\section*{How the interface concentration of antimony responds to a change in thin steam oxidation}

\subsection*{The question}

A model of antimony-doped silicon is oxidised in steam at 950\,$^\circ$C for 300\,s, starting from a bare surface. The oxide grows at a constant rate $r$, and $b$ is the thickness of silicon consumed per thickness of oxide grown. The parameters are assumed: $r=$ 0.03\,nm/s, $b=$ 0.44, diffusivity in silicon $D=$ 0.03\,nm$^2$/s, and segregation coefficient $m=$ 10, defined as the concentration in silicon divided by that in oxide at the interface.

One quantity at a time is multiplied by 1.2. Which way, and by how much, does the interface concentration $C_s$ in the silicon move?

\subsection*{The result needed}

The interface recedes into the silicon at speed $V=br$. Let $x$ be the depth below the moving interface. With constant $D$ and a uniform initial concentration $C_b$,
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2}+V\frac{\partial C}{\partial x}.
\end{equation}
The dopant is immobile in the oxide, so new oxide takes up $rC_s/m=kVC_s$ per area and time, with $k=1/(bm)$. This uptake equals the total flux arriving from the silicon:
\begin{equation}
D\left.\frac{\partial C}{\partial x}\right|_{0}+VC_s=kVC_s .
\end{equation}
Set $u=C_s/C_b$ and $T=V^2t/D$. A Laplace transform in $T$, with variable $s$ and a profile bounded at depth, gives
\begin{equation}
\bar u=\frac{1}{(\lambda-1)(\lambda-1+k)}=\frac1k\left[\frac{1}{\lambda-1}-\frac{1}{\lambda-1+k}\right],\qquad \lambda=\frac12+\sqrt{s+\frac14}.
\end{equation}
Define
\begin{equation}
a=k-\frac12,\qquad E=e^{-k(1-k)T}\,\mathrm{erfc}\!\left(a\sqrt T\right).
\end{equation}
The inverse transform of $1/(\lambda-1+k)$ is
\begin{equation}
g=\frac{e^{-T/4}}{\sqrt{\pi T}}-aE .
\end{equation}
Setting $k=0$ in $g$ gives the inverse of $1/(\lambda-1)$. The terms in $1/\sqrt{\pi T}$ cancel, leaving
\begin{equation}
\frac{C_s}{C_b}=u=\frac{1}{2k}\left[1+\mathrm{erf}\!\left(\frac{\sqrt T}{2}\right)+(2k-1)E\right].
\end{equation}
At $T=0$ this is 1. For $0<k<1/2$ the factor $\mathrm{erfc}$ stays below 2 while the exponential decays, so $u$ tends to $1/k=bm$.

Here $k=$ 0.227, $T=$ 1.74 and $u=$ 2.40. The long-time value is 4.40, so the build-up is still under way.

\subsection*{Prediction by reasoning}

\textbf{Changes that act through $T$.} Differentiation gives
\begin{equation}
\frac{du}{dT}=(1-k)\,g .
\end{equation}
For $0<k<1/2$, $a$ is negative and both terms of $g$ are positive. Hence $C_s$ rises with $T$. The size of the response follows from the logarithmic slope
\begin{equation}
S=\frac{d\ln u}{d\ln T}=\frac{(1-k)\,T\,g}{u},
\end{equation}
which is 0.312 here. If $T$ is multiplied by a factor $q$, the first-order estimate is that $C_s$ is multiplied by $q^S$.

\begin{itemize}
\item \textbf{Longer time:} $T\propto t$, so $C_s$ rises with exponent $S$.
\item \textbf{Faster growth, same time:} $T\propto r^2$, so the exponent is $2S$.
\item \textbf{Faster growth, same final oxide thickness $X$:} now $t=X/r$ and $T=b^2rX/D$. The shorter time cancels one power of $r$, and the exponent is $S$.
\item \textbf{Larger diffusivity:} $T\propto 1/D$. Dopant spreads away from the interface faster, and $C_s$ falls with exponent $-S$.
\end{itemize}

\textbf{A larger segregation coefficient.} $T$ is unchanged, but $k$ falls. At a given $C_s$ the oxide takes up less dopant, so $C_s$ rises. The logarithmic slope is
\begin{equation}
M=\frac{\partial\ln u}{\partial\ln m}=1-\frac{1}{u}\left[(1+2a^2T)E-2a\sqrt{\frac{T}{\pi}}\,e^{-T/4}\right].
\end{equation}
For $a<0$ the bracket is positive, so $M<1$: the response is weaker than proportional, although the long-time value $bm$ is proportional to $m$. Here $M=$ 0.354.

\subsection*{Check by calculation}

The full formula is now evaluated with each changed input. The table lists the new $C_s$ divided by the original one.

\begin{center}
\begin{tabular}{lccc}
Quantity multiplied by 1.2 & Exponent & Estimate & Full formula\\
\hline
Time $t$ & $S$ & 1.058 & 1.059\\
Growth rate $r$, same $t$ & $2S$ & 1.120 & 1.123\\
Growth rate $r$, same $X$ & $S$ & 1.058 & 1.059\\
Diffusivity $D$ & $-S$ & 0.945 & 0.946\\
Segregation coefficient $m$ & $M$ & 1.067 & 1.062\\
\end{tabular}
\end{center}

Every estimate has the right sign and agrees with the full formula to within one per cent. Of the five changes, faster growth at fixed time shifts $C_s$ most.

\subsection*{The same question after a long oxidation}

Let $T$ become large with the rate still constant. Then $u$ tends to $bm$, which contains neither $t$, $r$ nor $D$. The first four ratios therefore tend to 1, while the ratio for $m$ tends to 1.2. During build-up, growth rate and time set the interface concentration together with segregation; at the plateau, $C_s=bmC_b$.

The ratio of the new $C_s$ to the original one is plotted against the original oxidation time $t$ for each quantity multiplied by 1.2, starting from $r=$ 0.03 nm/s, $b=$ 0.44, $D=$ 0.03 nm$^2$/s and $m=$ 10. The ratios for time, growth rate and diffusivity move away from 1 during build-up and then return to it, while the ratio for $m$ keeps rising towards 1.2. Faster growth at fixed time has the largest effect at the 300 s of the table, but the segregation coefficient overtakes it in longer oxidations.

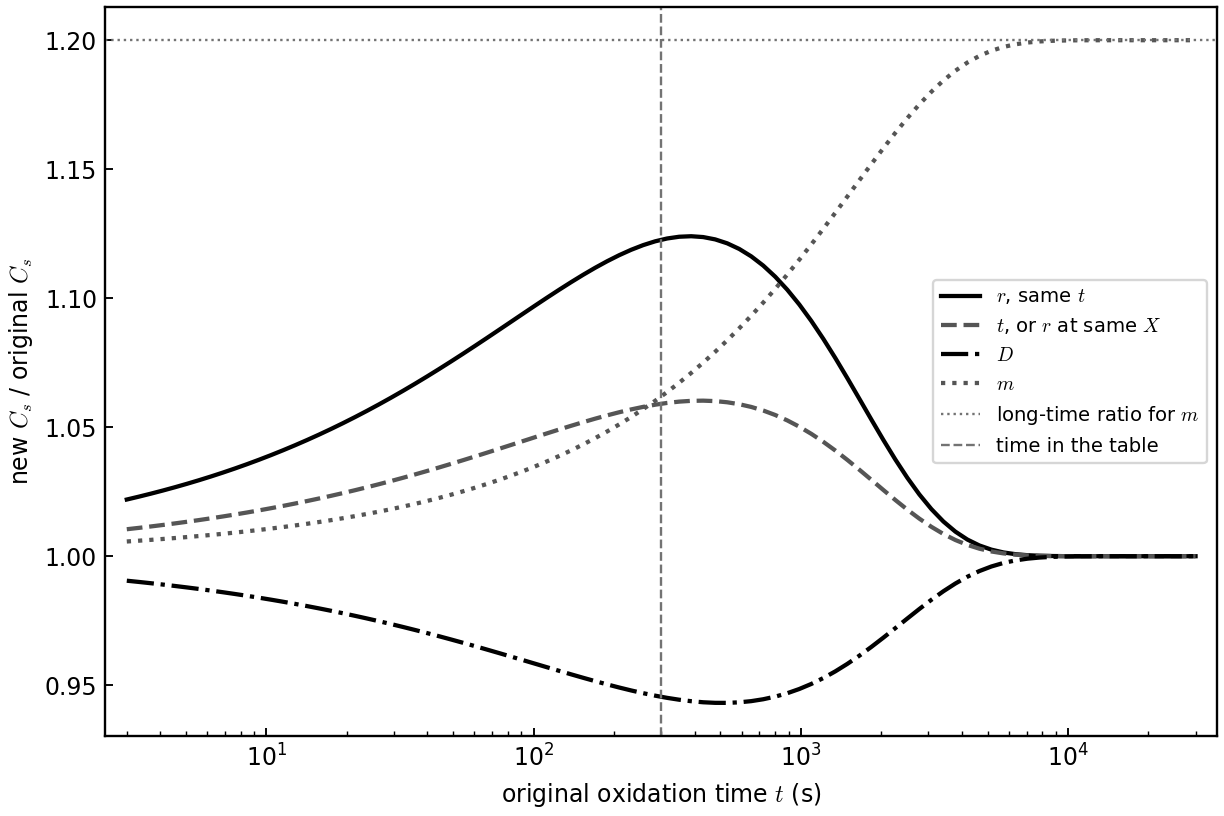

